## Is an overetch equal to the rate nonuniformity enough to clear the wafer?

I am etching a blanket SiO₂ film in a fluorocarbon plasma. The film has uniform thickness $h = 600$ nm and covers the whole of a wafer 300 mm in diameter. I model the etch rate as constant in time and falling from centre to edge:

$$R(r)=R_0\left(1-\delta\,\frac{r^2}{a^2}\right),\qquad 0<\delta<1,$$

where $a$ is the wafer radius. I assume $R_0 = 6$ nm/s and $\delta = 0.08$. The plasma starts at $t=0$.

1. When does the oxide first break through, and when is the last of it gone?
2. What area is still covered at $t = 105$ s?
3. I count overetch as time after first breakthrough, divided by the time to first breakthrough. The edge rate is 8% below the centre rate, so does 8% overetch clear the wafer?

---

## Answer

**No: the required overetch is $\delta/(1-\delta)$, which is larger than $\delta$.** The derivation follows the clearing front from the centre outwards.

### 1. Start and end of clearing

At radius $r$ the remaining thickness is $h-R(r)\,t$ until it reaches zero. That point therefore clears at

$$t_c(r)=\frac{h}{R(r)}=\frac{t_0}{1-\delta r^2/a^2},\qquad t_0=\frac{h}{R_0}.$$

This time increases with $r$, so the centre clears first and the edge last:

$$t_0=\frac{600\ \text{nm}}{6\ \text{nm/s}}=100.0\ \text{s},$$

$$t_1=\frac{t_0}{1-\delta}=\frac{100.0\ \text{s}}{1-0.08}=108.7\ \text{s}.$$

The endpoint tail, from first breakthrough to complete clearing, lasts $t_1-t_0=8.7$ s.

### 2. Area still covered

For $t_0\le t\le t_1$, setting $t_c(r_c)=t$ gives the radius $r_c$ of the cleared disc:

$$\frac{r_c^2}{a^2}=\frac{1}{\delta}\left(1-\frac{t_0}{t}\right).$$

The oxide left is the ring between $r_c$ and $a$. Its share of the wafer area is

$$f(t)=\frac{\pi a^2-\pi r_c^2}{\pi a^2}=1-\frac{1}{\delta}\left(1-\frac{t_0}{t}\right).$$

This falls from 1 at $t_0$ to 0 at $t_1$. At $t=105$ s,

$$f=1-\frac{1}{0.08}\left(1-\frac{100.0\ \text{s}}{105\ \text{s}}\right)=0.405.$$

With $a=150$ mm, the cleared disc has radius $r_c=116$ mm, and the covered area is $f\pi a^2=286$ cm².

### 3. Overetch needed

Complete clearing requires the fractional overetch

$$\frac{t_1-t_0}{t_0}=\frac{1}{1-\delta}-1=\frac{\delta}{1-\delta}=8.70\%.$$

It exceeds $\delta$ because $0<1-\delta<1$. The edge rate is lower by the fraction $\delta$, but the time needed there scales as the reciprocal of the rate.

The plot below compares the required overetch with an overetch equal to $\delta$, as the nonuniformity varies. The two nearly coincide for small $\delta$, but the shortfall grows steadily with $\delta$. For your wafer, at $\delta=8\%$, it is 0.70 percentage points.

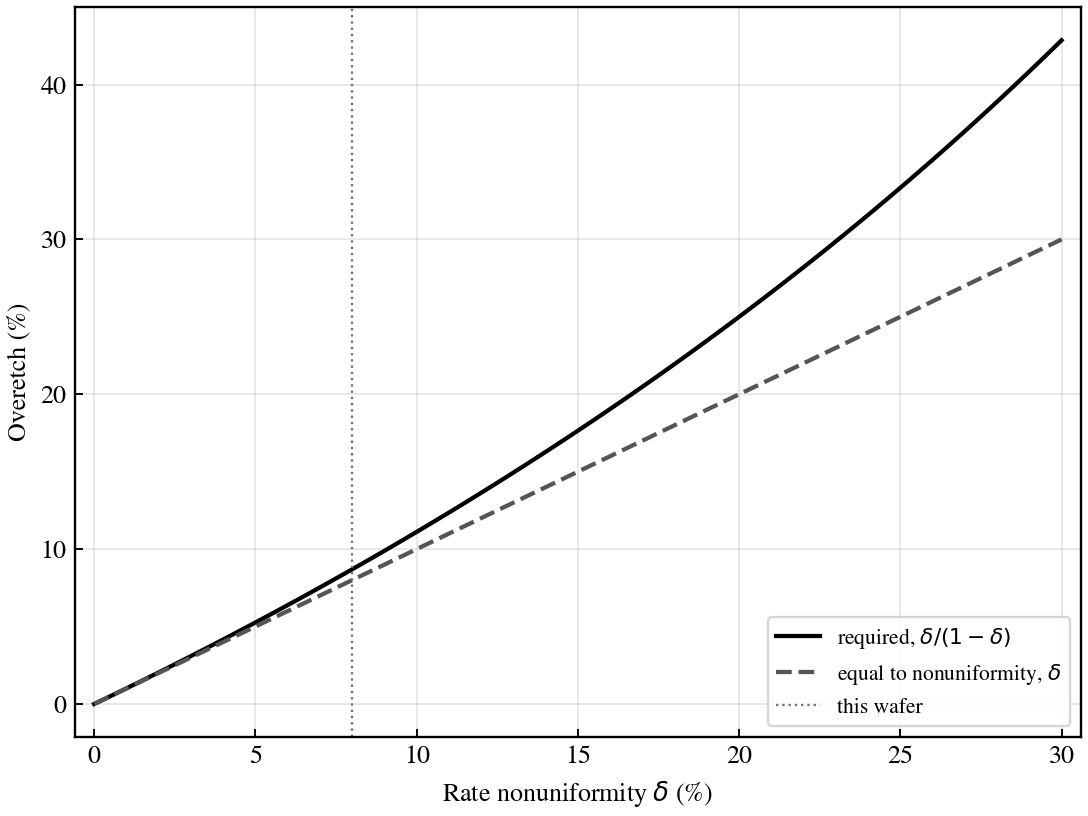

If you stop at your proposed time, $t=(1+\delta)t_0=108.0$ s, the covered fraction is

$$f=1-\frac{1}{\delta}\,\frac{\delta}{1+\delta}=\frac{\delta}{1+\delta}=7.41\%.$$

The oxide left at the edge is then

$$h-R_0(1-\delta)(1+\delta)\frac{h}{R_0}=h\delta^2=3.84\ \text{nm}.$$

So in this model your recipe leaves a thin outer ring of oxide, and a further 0.70 s of etching removes it.